The linear response kernel of the weighted density approximation

1. Definitions and result

The exchange-correlation kernel fxc(q) is the change in exchange-correlation potential per unit change in electron density, for a weak static density wave of wave number q. We derive it for the weighted density approximation (WDA) about a uniform, spin-unpolarised electron gas of density n. Formulas are in Hartree atomic units.

Let ρ(r) be the electron density and s = |r − r₁| the distance between two points. The WDA surrounds an electron at r with a hole of density ρ(r₁)G(s,m(r)). Here G is a chosen model for g − 1, where g is the pair distribution function of the uniform gas averaged over the coupling constant. Its second argument m(r) is called the weighted density. The potential of the hole at r and the number of electrons in the hole are

U(r) = ∫ ρ(r₁) [G(s,m(r))/s] d³r₁,
S(r) = ∫ ρ(r₁) G(s,m(r)) d³r₁.   (1)

The functional is defined by

Exc = ½ ∫ ρ(r)U(r) d³r,   S(r) = −1 at every r.   (2)

The second condition is the sum rule: the hole lacks one electron. It determines m(r).

We use the Fourier transforms

Ĝ(q,n) = ∫ G(s,n) exp(−iq·s) d³s,
A(q,n) = ∫ [G(s,n)/s] exp(−iq·s) d³s,

and the weight w(q,n) = −nĜ(q,n). A subscript 0 on a transform means q = 0. A prime means d/dn at fixed q or s. Transforms written without arguments are taken at (q,n).

The model hole is required to obey the sum rule in the uniform gas at every density. With εxc the energy per electron of that gas,

Ĝ₀ = −1/n,   w(0,n) = 1,   εxc = nA₀/2.   (3)

Now perturb the gas to ρ = n + u, with u(r) = η cos(q·r) and small amplitude η. Integrals over r cover a whole number of periods, and those over r₁ cover all space. The kernel is the second functional derivative of Exc, so it appears both in the energy of order η² and in the potential vxc = δExc/δρ at order η:

E₂ = ½ fxc(q) ∫ u² d³r,   δvxc(r) = fxc(q)u(r).   (4)

Each of these relations gives one route to the result

fxc(q) = A + nw(A₀′ + A′) + n²A₀′ww′ + ½n²A₀″w².   (5)

Both routes use one property of convolutions: convolving cos(q·r) with a spherically symmetric function multiplies the cosine by that function's transform at q.

2. First derivation: expand the energy

The plan is to solve the sum rule for m, insert the solution into the energy and collect the terms of order u².

In (1), m(r) stays fixed while r₁ is integrated. The convolution property therefore applies before any expansion, with the transforms evaluated at the local value of m:

S = nĜ(0,m) + uĜ(q,m),
U = nA(0,m) + uA(q,m).

Since Ĝ(q,m) = −w(q,m)/m and w(0,m) = 1, the first line reads S = −[n + u w(q,m)]/m. The sum rule becomes an algebraic equation at each point:

m = n + u w(q,m).   (6)

To first order, m − n = wu. Putting this into w(q,m) = w + w′(m − n) + … gives the next order:

m − n = wu + ww′u² + …   (7)

Next expand the two transforms in U. The first is needed to second order. The second already carries a factor u, so first order suffices:

A(0,m) = A₀ + A₀′(wu + ww′u²) + ½A₀″w²u² + …,
A(q,m) = A + A′wu + …

Hence U = nA₀ + U₁u + U₂u² + …, with

U₁ = A + nA₀′w,
U₂ = A′w + nA₀′ww′ + ½nA₀″w².

The energy per volume is ½(n + u)U, and its part of order u² is ½(U₁ + nU₂)u². Comparison with the first relation in (4) gives

fxc = U₁ + nU₂ = A + nw(A₀′ + A′) + n²A₀′ww′ + ½n²A₀″w²,

which is (5).

3. Second derivation: linearise the potential

The plan is to find vxc for a general density with a Lagrange multiplier and then take its first-order change.

Introduce a multiplier field λ(r) and define

L = ∫ [½ρU − λ(S + 1)] d³r.

When m obeys the sum rule, L equals Exc for any λ. We choose λ so that L is stationary with respect to m(r). Write Uₘ and Sₘ for the derivatives of U and S with respect to m at fixed ρ. Stationarity requires ½ρUₘ − λSₘ = 0, or

λ = ρUₘ/(2Sₘ).   (8)

With this choice, the dependence of m on ρ drops out of the chain rule, and vxc is the derivative of L at fixed m and λ. The density at r enters L as the prefactor of U(r), and also inside U and S at every other point r₁. Therefore

vxc(r) = ½U(r) + ∫ [ρ(r₁)/(2s) − λ(r₁)] G(s,m(r₁)) d³r₁.   (9)

In the uniform gas m = n. From (3), Ĝ₀′ = 1/n² and Ĝ₀″ = −2/n³, so

Uₘ = nA₀′,   Sₘ = 1/n,   λ = λ₀ = ½n³A₀′.

Equation (9) then gives vxc = nA₀ + ½n²A₀′, which equals d(nεxc)/dn.

Now add the wave u and keep first order. The sum rule requires δS = Ĝu + δm/n = 0, so δm = wu. We also need the density derivative of Ĝ = −w/n:

Ĝ′ = w/n² − w′/n.

Both Uₘ and Sₘ change through ρ and through m:

δUₘ = (A′ + nA₀″w)u,
δSₘ = (Ĝ′ + nĜ₀″w)u = −(w/n² + w′/n)u.

The product and quotient rules applied to (8) give

δλ = ½n²(A₀′ + A′ + nA₀″w + A₀′w + nA₀′w′)u.   (10)

The change of (9) has four parts, each a multiple of u.

The local term ½U contributes

T₁ = ½(A + nA₀′w).

The Coulomb term in the integral changes through ρ(r₁) and m(r₁), and contributes

T₂ = ½(A + nA′w).

The change of the multiplier adds −Ĝδλ = (w/n)δλ, so by (10)

T₃ = ½nw(A₀′ + A′) + ½n²A₀″w² + ½nA₀′w² + ½n²A₀′ww′.

The change of the hole at fixed multiplier adds −λ₀Ĝ′δm, so

T₄ = −½nA₀′w² + ½n²A₀′ww′.

By the second relation in (4), fxc = T₁ + T₂ + T₃ + T₄. The two terms in A₀′w² cancel. The two halves of each of A, nwA₀′, nwA′ and n²A₀′ww′ add, and ½n²A₀″w² remains. The sum is (5).

4. What each route assumes

Both routes take the functional (1) and (2) as given, with the hole's density argument evaluated at the position of the electron. Both assume a static perturbation without spin polarisation, a spherical G, and the normalisation (3) over a range of densities around n. Both follow the solution m that tends to n as η tends to zero.

The first route assumes that the second variation of Exc exists. Translation and rotation symmetry of the gas then make it diagonal in the wave vector, so one cosine determines fxc(q). For the expansion it is sufficient that the transforms be twice continuously differentiable in density at the two wave numbers 0 and q. The derivative of m − n − u w(q,m) with respect to m is 1 at u = 0, so the implicit function theorem guarantees the solution (7) for small η. This route needs m to second order: the term ww′u² in (7) produces the third term of (5).

The second route assumes Sₘ ≠ 0, so that (8) defines λ. This holds near the uniform gas, where Sₘ = 1/n. It also differentiates under real-space integrals. A sufficient condition is that G, G′ and G″, and each of them divided by s, are bounded by integrable functions for densities near n. This route needs m to first order, and the third term of (5) arises half from T₃ and half from T₄. It also delivers the potential (9) for nonuniform densities with Sₘ ≠ 0.

5. The value at q = 0

At q = 0 we have A = A₀ and w = 1 at every density, so w′ = 0. Equation (5) becomes

fxc(0) = A₀ + 2nA₀′ + ½n²A₀″ = d²(½n²A₀)/dn² = d²(nεxc)/dn².   (11)

This is the kernel of the local density approximation (LDA), whose energy ∫ρεxc(ρ)d³r gives the same value at every q.

6. Two holes in a model wiring metal

To see whether the sum rule and εxc fix the q dependence, we compare two holes that both carry the exchange energy of the gas, with correlation left out. Let kF = (3π²n)^(1/3) be the Fermi wave number, x = q/(2kF), and h = A/A₀.

The first is the exchange hole of the free gas, G = −(9/2)[j₁(kF s)/(kF s)]², with j₁ the spherical Bessel function. Its weight is the fractional overlap of two Fermi spheres displaced by q:

w = 1 − 3x/2 + x³/2 for x < 1,   w = 0 for x ≥ 1.

The transform A is the convolution of Ĝ with the Coulomb transform 4π/q². Integration over angles gives A₀ = −3kF/(2πn), hence εxc = −3kF/(4π), and

h = [4/(3x)] ∫₀¹ t w(t) ln|(x + t)/(x − t)| dt.

The second is a Gaussian, G = −C exp(−s²/ℓ²). The sum rule gives C = 1/(π^(3/2) nℓ³), and then εxc = −1/(√π ℓ). Matching the exchange energy sets ℓ = 4√π/(3kF). With y = qℓ/2 = (4√π/3)x,

w = exp(−y²),   h = ∫₀¹ exp[−y²(1 − t²)] dt,
x dw/dx = −2y²w,   x dh/dx = 1 − (1 + 2y²)h.

For both holes, A₀ is proportional to n^(−2/3), and w and h are functions of x, which is proportional to n^(−1/3). Thus

nA₀′ = −(2/3)A₀,   n²A₀″ = (10/9)A₀,
nw′ = −(x/3)dw/dx,   nA′ = −(A₀/3)(2h + x dh/dx).

Equation (11) gives fxc(0) = (2/9)A₀ = −π/kF², and (5) becomes

fxc(q)/fxc(0) = (9/2)h − 3w(1 + h) − (3/2)wx dh/dx + wx dw/dx + (5/2)w².   (12)

Take a model metal line with an assumed face-centred cubic lattice, an assumed single free electron per atom and an assumed lattice constant a = 0.36 nm. Then n = 4/a³ = 85.7 nm⁻³ and kF = 13.6 nm⁻¹. The longest density wave with the periodicity of this lattice has the first reciprocal lattice vector, of length Q = 2π√3/a = 30.2 nm⁻¹. It lies just above 2kF, at x = 1.108.

At Q the free-gas hole has w = 0, so its kernel reduces to A. The transforms of both holes are smooth in n at q = 0 and at Q, so the premises of the first route hold. For a wave of amplitude η = 0.01 n, the model gives the following kernels and potential amplitudes ηfxc(Q).

LDA: kernel −0.0243 eV nm³, potential amplitude −20.8 meV.

WDA, free-gas hole: ratio (12) equal to 0.451, kernel −0.0110 eV nm³, potential amplitude −9.40 meV.

WDA, Gaussian hole: ratio (12) equal to 0.358, kernel −0.00871 eV nm³, potential amplitude −7.47 meV.

Both WDA kernels are less than half the LDA kernel in magnitude, and they differ from each other by a factor of 1.26. Yet the two holes obey the same sum rule, have the same energy at every density and share the same fxc(0). These conditions therefore do not fix the q dependence, and at most one of the two values can equal the exchange kernel of the uniform gas at Q. To reproduce a prescribed kernel at finite q, G must satisfy a further condition, namely (5) with that kernel on its left side.

Evaluating (12) at each wave number extends the comparison of the two holes beyond Q; the figure shows the ratio fxc(q)/fxc(0), which depends on q and n only through x = q/(2kF). Both curves start at the LDA value 1, rise above it by different amounts and then fall well below it. At the marked wave number Q of the model metal, x = 1.108, they have dropped to 0.451 for the free-gas hole and 0.358 for the Gaussian hole.

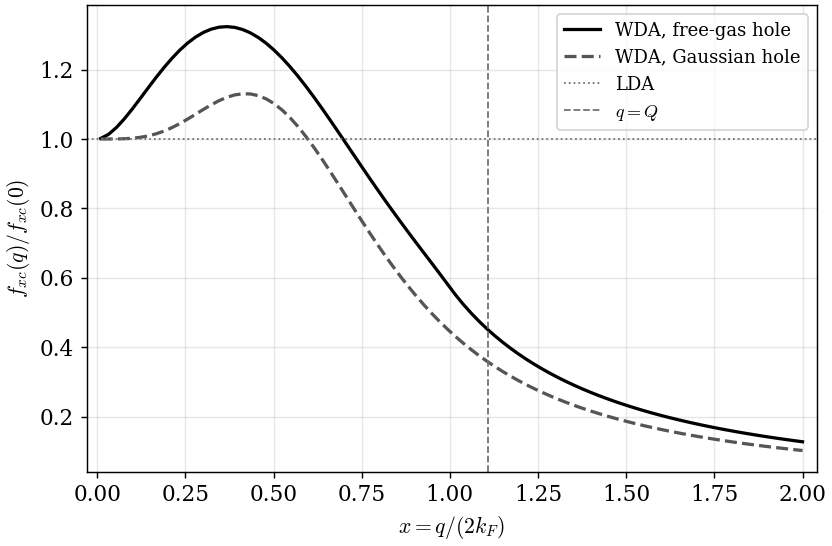

